How do the tensor operators of a spin multiply and commute, and how does a pulse reach triple-quantum coherence?

Question

I expand the density matrix of a spin S in irreducible tensor operators T(k,q), normalised to Tr(T†T) = 1. For the equation of motion I need the product and the commutator of two of them, signs included. Why does a 6j symbol appear, which ranks survive in a commutator, and in what sense do these operators form su(2S+1)? I also don't see how J × J = iJ turns into a real, negative −J/√2 in spherical form.

My application is triple-quantum excitation of ²³Na in NaNO₃, which I model as a spin 3/2 with a quadrupole splitting. I want to use the same model for a nucleus in a strained semiconductor layer. How can one pulse that couples m to m ± 1 create coherence between m = 3/2 and m = −3/2, and how long should it last? I would like steps that I can work through myself.

Answer

Problems 1 to 5 build the algebra for any spin, and Problems 6 to 9 apply it to the pulse.

Conventions. Set ħ = 1, so that J is dimensionless and Hamiltonians are angular frequencies. The spin S ≥ 1/2 has d = 2S+1 states |m⟩, and matrices are ordered from m = S down to m = −S. The ladder operators J₊ = Jx + iJy and J₋ = Jx − iJy have real, non-negative matrix elements. The spherical components of a vector are

A(0) = Az,  A(±1) = ∓(Ax ± iAy)/√2.

Clebsch–Gordan coefficients ⟨j₁ m₁, j₂ m₂|j m⟩ are real, with Condon–Shortley phases. Exchanging the two coupled angular momenta multiplies a coefficient by (−1)^(j₁+j₂−j), and so does reversing all three projections.

Problem 1. An orthonormal basis of operators

For k = 0, 1, …, 2S and q = −k, …, k define

T(k,q) = Σ (−1)^(S−m′) ⟨S m, S −m′|k q⟩ |m⟩⟨m′|,  (1)

summed over m and m′. Show that these operators are an orthonormal basis and that T(k,q) is component q of a tensor of rank k.

Solution. The trace Tr(A†B) is the sum of the products of corresponding matrix elements, those of A conjugated. The phases in (1) square to one, and orthogonality of the Clebsch–Gordan coefficients gives

Tr[T(k,q)† T(k′,q′)] = δ(k,k′) δ(q,q′).  (2)

There are Σ(2k+1) = d² operators, so they span all d × d matrices. The coefficient of T(k,q) in an operator X is Tr[T(k,q)†X]. Its matrix elements have m − m′ = q, so q is the coherence order. Transposing (1), then exchanging the two spins and reversing the projections, gives

T(k,q)† = (−1)^q T(k,−q).

In a commutator with |m⟩⟨m′|, J acts on the ket from the left and, with a minus sign, on the bra from the right. Put b(n) = (−1)^(S+n) ⟨−n|. Then

−b(n)Jz = n b(n),
−b(n)J± = √(S(S+1) − n(n±1)) b(n±1).

Thus b(n) behaves like the state |n⟩ of a second spin S, and (1) with n = −m′ couples two spins S to a total k. Therefore

[Jz, T(k,q)] = q T(k,q),
[J±, T(k,q)] = √(k(k+1) − q(q±1)) T(k,q±1),  (3)

which is the definition of an irreducible tensor of rank k.

The Clebsch–Gordan symmetry that interchanges a coupled angular momentum with the resultant puts (1) into Wigner–Eckart form:

⟨m|T(k,q)|m′⟩ = √((2k+1)/d) ⟨S m′, k q|S m⟩.  (4)

For k = 0 this is the unit matrix divided by √d. For k = 1 use ⟨S m, 1 0|S m⟩ = m/√(S(S+1)) and then (3), which gives

J(q) = N T(1,q),  N = √(S(S+1)d/3).

Problem 2. The product

Expand T(k₁,q₁)T(k₂,q₂) in the basis.

Solution. Insert a complete set of states |m″⟩ and use (4) twice. The element of the product between ⟨m| and |m′⟩ is

(1/d) √((2k₁+1)(2k₂+1)) C,

C = Σ ⟨S m′, k₂ q₂|S m″⟩ ⟨S m″, k₁ q₁|S m⟩,

with the sum over m″. Read C as a coupling of three angular momenta: S is first coupled with k₂ to give S, and that is coupled with k₁ to give S again. To obtain a single tensor operator we need the other order, in which k₂ and k₁ are first coupled to k. By the definition of the 6j symbol, the overlap of the two coupling schemes is

(−1)^(2S+k₁+k₂) √(d(2k+1)) {S k₂ S; k₁ S k},

where the semicolon separates the two rows. A 6j symbol is unchanged when the upper and lower entries are swapped in two columns, so this one equals {k₁ k₂ k; S S S}. With q = q₁ + q₂ and a sum over k,

C = Σ (−1)^(2S+k₁+k₂) √(d(2k+1)) {k₁ k₂ k; S S S} ⟨k₂ q₂, k₁ q₁|k q⟩ ⟨S m′, k q|S m⟩.

By (4), the last factor is √(d/(2k+1)) ⟨m|T(k,q)|m′⟩, and all powers of d and of 2k+1 cancel. Exchanging k₂ and k₁ in the remaining coefficient supplies (−1)^(k₁+k₂−k), which turns the phase into (−1)^(2S+k) because the ranks are integers. Since m and m′ were arbitrary,

T(k₁,q₁) T(k₂,q₂) = Σ f(k₁,k₂,k) ⟨k₁ q₁, k₂ q₂|k q⟩ T(k,q),  (5)

f(k₁,k₂,k) = (−1)^(2S+k) √((2k₁+1)(2k₂+1)) {k₁ k₂ k; S S S}.  (6)

The sum runs from k = |k₁ − k₂| to the smaller of k₁ + k₂ and 2S, and terms with |q| > k are zero. The projections enter through the Clebsch–Gordan coefficient, and the size of the spin enters through f.

Problem 3. The commutator and its Lie algebra

Find the ranks that occur in a commutator, and identify the algebra generated by the operators with k ≥ 1.

Solution. A 6j symbol is unchanged by a permutation of its columns, so f is symmetric in k₁ and k₂. Reversing the factors in (5) therefore multiplies the term of rank k by the exchange phase (−1)^(k₁+k₂+k). In the difference of the two products the terms with even k₁ + k₂ + k cancel and the others double:

[T(k₁,q₁), T(k₂,q₂)] = 2 Σ f(k₁,k₂,k) ⟨k₁ q₁, k₂ q₂|k q⟩ T(k,q),  (7)

summed over those k for which k₁ + k₂ + k is odd. The anticommutator is the same expression summed over even k₁ + k₂ + k.

Rank zero requires k₁ = k₂, which makes the sum of ranks even, so it is absent from (7). The d² − 1 operators with k ≥ 1 thus close under commutation. They are traceless, being orthogonal to T(0,0). For each k ≥ 1 form

iT(k,0),  i[T(k,q) + T(k,q)†],  T(k,q) − T(k,q)†,  q = 1, …, k.

These are d² − 1 independent, traceless, anti-Hermitian matrices. Their real linear combinations are all such matrices, which is the Lie algebra su(2S+1). The T(k,q) with k ≥ 1 are themselves a basis of its complexification, and (7) lists the structure constants.

Problem 4. The coupled commutator with J

For tensors A and B of ranks k₁ and k₂ define

[A⊗B](K,Q) = Σ ⟨k₁ q₁, k₂ q₂|K Q⟩ A(q₁)B(q₂),
[A,B](K,Q) = Σ ⟨k₁ q₁, k₂ q₂|K Q⟩ [A(q₁), B(q₂)],

summed over q₁ and q₂. Write T(k) for the tensor with components T(k,q), and evaluate [J,T(k)](K,Q).

Solution. Apply these sums to (5) and (7). Orthogonality of the Clebsch–Gordan coefficients selects the single rank K:

[T(k₁)⊗T(k₂)](K,Q) = f(k₁,k₂,K) T(K,Q),
[T(k₁),T(k₂)](K,Q) = (1 − (−1)^(k₁+k₂+K)) f(k₁,k₂,K) T(K,Q).  (8)

Take k₁ = 1 and k₂ = k ≥ 1. The triangle rule allows K = k − 1, k, k + 1, and of these only K = k makes 1 + k + K odd. Since J = N T(1), the coefficient at that rank is 2N f(1,k,k).

One known commutator fixes this number. Equation (7), with ⟨1 0, k q|k q⟩ = −q/√(k(k+1)), gives

[Jz, T(k,q)] = −2N f(1,k,k) q T(k,q)/√(k(k+1)).

By (3) this equals q T(k,q), so 2N f(1,k,k) = −√(k(k+1)). Hence

[J,T(k)](K,Q) = −δ(K,k) √(k(k+1)) T(k,Q).  (9)

For k = 0 both sides vanish. Equation (9) contains no S, and it says that commutation with J preserves the rank.

Problem 5. The Cartesian form

Find [J⊗J](K,Q) and compare it with the decomposition of the Cartesian product JaJb, where a and b stand for x, y or z.

Solution. For two vectors coupled to K = 1 the Clebsch–Gordan coefficient is antisymmetric in q₁ and q₂, so [J,J](1,Q) = 2[J⊗J](1,Q). Equation (9) with k = 1, multiplied by N, gives [J,J](1,Q) = −√2 J(Q). Therefore

[J⊗J](1,Q) = −J(Q)/√2.  (10)

For any two vector operators, keeping the order of the factors,

[A⊗B](1,0) = [A(1)B(−1) − A(−1)B(1)]/√2 = (i/√2)(AxBy − AyBx).

The other components follow by rotation, so the rank-one product is i/√2 times the cross product. With J × J = iJ, the two factors of i give the minus sign in (10).

The other two ranks have the components

[J⊗J](0,0) = [J(1)J(−1) − J(0)² + J(−1)J(1)]/√3 = −S(S+1)/√3,
[J⊗J](2,0) = [J(1)J(−1) + 2J(0)² + J(−1)J(1)]/√6 = (3Jz² − S(S+1))/√6.

The three ranks are the trace, the antisymmetric part and the symmetric traceless part W in

JaJb = δ(a,b) S(S+1)/3 + (i/2) Σ ε(a,b,c) Jc + W(a,b),

where ε is the Levi-Civita symbol and the sum is over c. In particular [J⊗J](2,0) = √(3/2) W(z,z), and by (8) this operator is proportional to T(2,0).

Problem 6. The quadrupole commutators of a spin 3/2

For S = 3/2, find what commutation with T(2,0) does to T(1,1), T(2,1) and T(2,2).

Solution. The ranks 1, 2 and 3 supply 3 + 5 + 7 = 15 generators of su(4). From (1),

Jz = √5 T(1,0),
T(2,0) = (Jz² − 5/4)/2 = diag(1, −1, −1, 1)/2,
T(3,3) = −|3/2⟩⟨−3/2|.

In [T(2,0), T(k,q)] the triangle rule lets the rank change by at most two, and the odd-sum rule makes the change odd. So the rank changes by one while q stays fixed. The 6j symbols needed are

{2 2 1; 3/2 3/2 3/2} = 1/(5√2),  {2 2 3; 3/2 3/2 3/2} = −1/(5√2).

By (6), f(2,1,2) = −√(3/10), f(2,2,1) = 1/√2 and f(2,2,3) = −1/√2. The Clebsch–Gordan coefficients are

⟨2 0, 1 1|2 1⟩ = −1/√2,  ⟨2 0, 2 1|1 1⟩ = √(3/10),
⟨2 0, 2 1|3 1⟩ = −1/√5,  ⟨2 0, 2 2|3 2⟩ = −1/√2.

Equation (7) then gives

[T(2,0), T(1,1)] = √(3/5) T(2,1),
[T(2,0), T(2,1)] = √(3/5) T(1,1) + √(2/5) T(3,1),
[T(2,0), T(2,2)] = T(3,2).  (11)

Also [T(2,0), T(1,0)] = 0, since both matrices are diagonal.

Problem 7. The shortest route to triple-quantum coherence

Take an isolated spin 3/2 in a static field along z, without relaxation. Work in the frame rotating at the Larmor frequency, with a rectangular resonant pulse along x. Keep the terms that are static in this frame, namely the first-order quadrupole interaction and the co-rotating part of the radio-frequency field. The model is then

H = ω_Q T(2,0) + ω₁Jx,  (12)

with ω_Q and ω₁ taken positive. Without the pulse the two outer transitions lie at ±ω_Q from the central one. Write the density matrix as one quarter of the unit matrix plus a constant times σ, with σ(0) = Jz. Find the leading term in time of the coefficient of T(3,3) in σ(t).

Solution. The Liouville equation dσ/dt = −i[H,σ] has the solution

σ(t) = Σ ((−it)ⁿ/n!) [H, [H, … [H, Jz] … ]],

with n nested commutators in term n. By (3), the part ω₁Jx = ω₁(J₊ + J₋)/2 changes q by one at fixed rank. By Problem 6, the quadrupole part changes the rank by one at fixed q. Going from (k,q) = (1,0) to (3,3) takes at least three steps of the first kind and two of the second. Neither part of H can do it alone, and the series starts at n = 5.

At that order each step has to raise k or q. The first must raise q, because T(2,0) commutes with T(1,0). The second must raise k, because rank one has no q = 2. These two steps, (1,0) → (1,1) → (2,1), carry the factor

(ω₁/√2) · √(3/5) ω_Q = √(3/10) ω₁ω_Q.

Two routes remain, with factors from (3) and (11):

(2,1) → (3,1) → (3,2) → (3,3):  √(2/5) ω_Q · (√10/2) ω₁ · (√6/2) ω₁,
(2,1) → (2,2) → (3,2) → (3,3):  ω₁ · ω_Q · (√6/2) ω₁.

Each equals (√6/2) ω₁²ω_Q, so they add. With the factor √5 from Jz, the fivefold commutator contains T(3,3) with the coefficient

√5 · √(3/10) · √6 ω₁³ω_Q² = 3ω₁³ω_Q².

Call the coefficient of T(3,3) in σ(t) −iy(t), so that ⟨3/2|σ|−3/2⟩ = iy. Multiplication by (−it)⁵/5! gives

y(t) = ω₁³ω_Q² t⁵/40 + higher powers of t.  (13)

Problem 8. A pulse of any length

Find y(t) in closed form for the Hamiltonian (12).

Solution. H commutes with the reflection |m⟩ → |−m⟩. Use the even and odd states

|a±⟩ = (|3/2⟩ ± |−3/2⟩)/√2,  |b±⟩ = (|1/2⟩ ± |−1/2⟩)/√2.

Since ⟨3/2|Jx|1/2⟩ = √3/2 and ⟨1/2|Jx|−1/2⟩ = 1, H splits into two 2 × 2 blocks. Each has the diagonal elements ω_Q/2 and −ω_Q/2 ± ω₁ and the off-diagonal element √3ω₁/2. Define

Ω± = √((ω_Q ∓ ω₁)² + 3ω₁²),
cos θ± = (ω_Q ∓ ω₁)/Ω±, with 0 < θ± < π,
c± = cos(θ±/2),  s± = sin(θ±/2).

In each block the upper eigenvalue is (±ω₁ + Ω±)/2, with eigenvector (c±, s±). The lower one is (±ω₁ − Ω±)/2, with eigenvector (−s±, c±).

Jz is odd under the reflection, with ⟨a₊|Jz|a₋⟩ = 3/2 and ⟨b₊|Jz|b₋⟩ = 1/2. So σ(t) = exp(−iHt) Jz exp(iHt) has no elements within a block, and

⟨3/2|σ|−3/2⟩ = (⟨a₋|σ|a₊⟩ − ⟨a₊|σ|a₋⟩)/2 = −i Im⟨a₊|σ|a₋⟩.

Insert the eigenvectors of the even block on the left and those of the odd block on the right. Each of the four pairs contributes a term Aₙ exp(−iλₙt) to ⟨a₊|σ|a₋⟩, where λₙ is the difference of the eigenvalues. Hence

y(t) = A₁ sin λ₁t + A₂ sin λ₂t + A₃ sin λ₃t + A₄ sin λ₄t,  (14)

λ₁ = ω₁ + (Ω₊ − Ω₋)/2,  A₁ = c₊c₋(3c₊c₋ + s₊s₋)/2,
λ₂ = ω₁ − (Ω₊ − Ω₋)/2,  A₂ = s₊s₋(3s₊s₋ + c₊c₋)/2,
λ₃ = ω₁ + (Ω₊ + Ω₋)/2,  A₃ = c₊s₋(3c₊s₋ − s₊c₋)/2,
λ₄ = ω₁ − (Ω₊ + Ω₋)/2,  A₄ = s₊c₋(3s₊c₋ − c₊s₋)/2.

Thus y is real, and since σ is Hermitian its triple-quantum part is −iy[T(3,3) + T(3,−3)]. Unitary evolution preserves the eigenvalues of σ, so none of its matrix elements exceeds 3/2 in modulus. We can therefore define an efficiency η = 2y/3, with |η| ≤ 1.

For a weak drive put x = ω₁/ω_Q and expand:

Ω±/ω_Q = 1 ∓ x + (3/2)x² ± (3/2)x³ + O(x⁴).

The terms linear in x cancel in λ₁, which is odd in x, leaving

λ₁ = (3/2) (ω₁³/ω_Q²) [1 + O(x²)].  (15)

Both s₊ and s₋ are of order x, so A₂, A₃ and A₄ are of order x² and A₁ tends to 3/2. In this limit y is a slow sine of the largest allowed amplitude. We choose the pulse length t* = π/(2λ₁), at which the first term of (14) peaks. At any drive strength the other three terms change y by at most B = |A₂| + |A₃| + |A₄|.

Problem 9. The semiconductor layer and the sodium site

Treat both as model systems obeying (12), with spin 3/2 and a single value of ω_Q for all nuclei. For the strained layer assume ω_Q/2π = 20 kHz and ω₁/2π = 10 kHz. For ²³Na in a NaNO₃ crystal of fixed orientation assume ω_Q/2π = 160 kHz and ω₁/2π = 40 kHz. Find the pulse length and the efficiency. All four frequencies are assumed, so the results belong to the models.

Solution. For the layer, x = 0.50, and the formulas of Problem 8 give

Ω₊/2π = 20 kHz,  Ω₋/2π = 34.6 kHz,
λ₁/2π = 2.68 kHz,  t* = 93.3 µs,
A₁ = 1.10,  B = 0.396.

The full sum (14) is y(t*) = 1.25, an efficiency of 83 %. The leading term of (15) gives 3.75 kHz for λ₁/2π, which is too high by 40 %.

For the sodium model, x = 0.25, and

Ω₊/2π = 138.6 kHz,  Ω₋/2π = 211.7 kHz,
λ₁/2π = 3.45 kHz,  t* = 72.4 µs,
A₁ = 1.38,  B = 0.119.

The two models have the same ω₁³/ω_Q², so the leading term of (15) again gives 3.75 kHz. With the smaller x it is too high by the smaller margin of 8.6 %.

Whatever the phases of the three faster terms, the efficiency at t* is at least 2(A₁ − B)/3 = 0.842. With their phases included, (14) gives y(t*) = 1.44. In the sodium model a single pulse of 72.4 µs therefore turns Jz into a state whose triple-quantum part is −iy[T(3,3) + T(3,−3)], with 96 % of the largest amplitude that unitary evolution allows.

The pulse length t is varied in the figure, which shows the efficiency η at the fixed frequencies assumed above, with x = 0.50 for the layer and x = 0.25 for sodium. For the layer the full sum (14) oscillates about its slow first term, which peaks at t* with η = 0.74. For sodium only the first term is drawn: it peaks earlier and higher, at 0.92, and the three faster terms change η by at most 0.079.

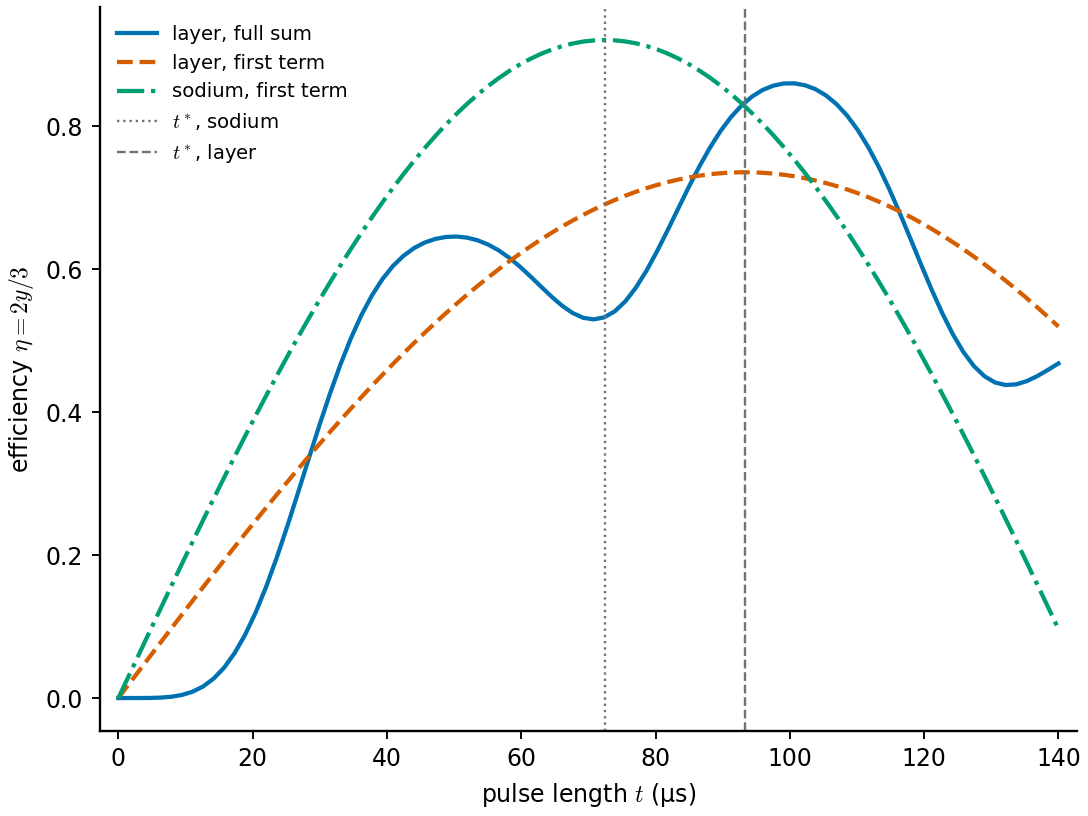

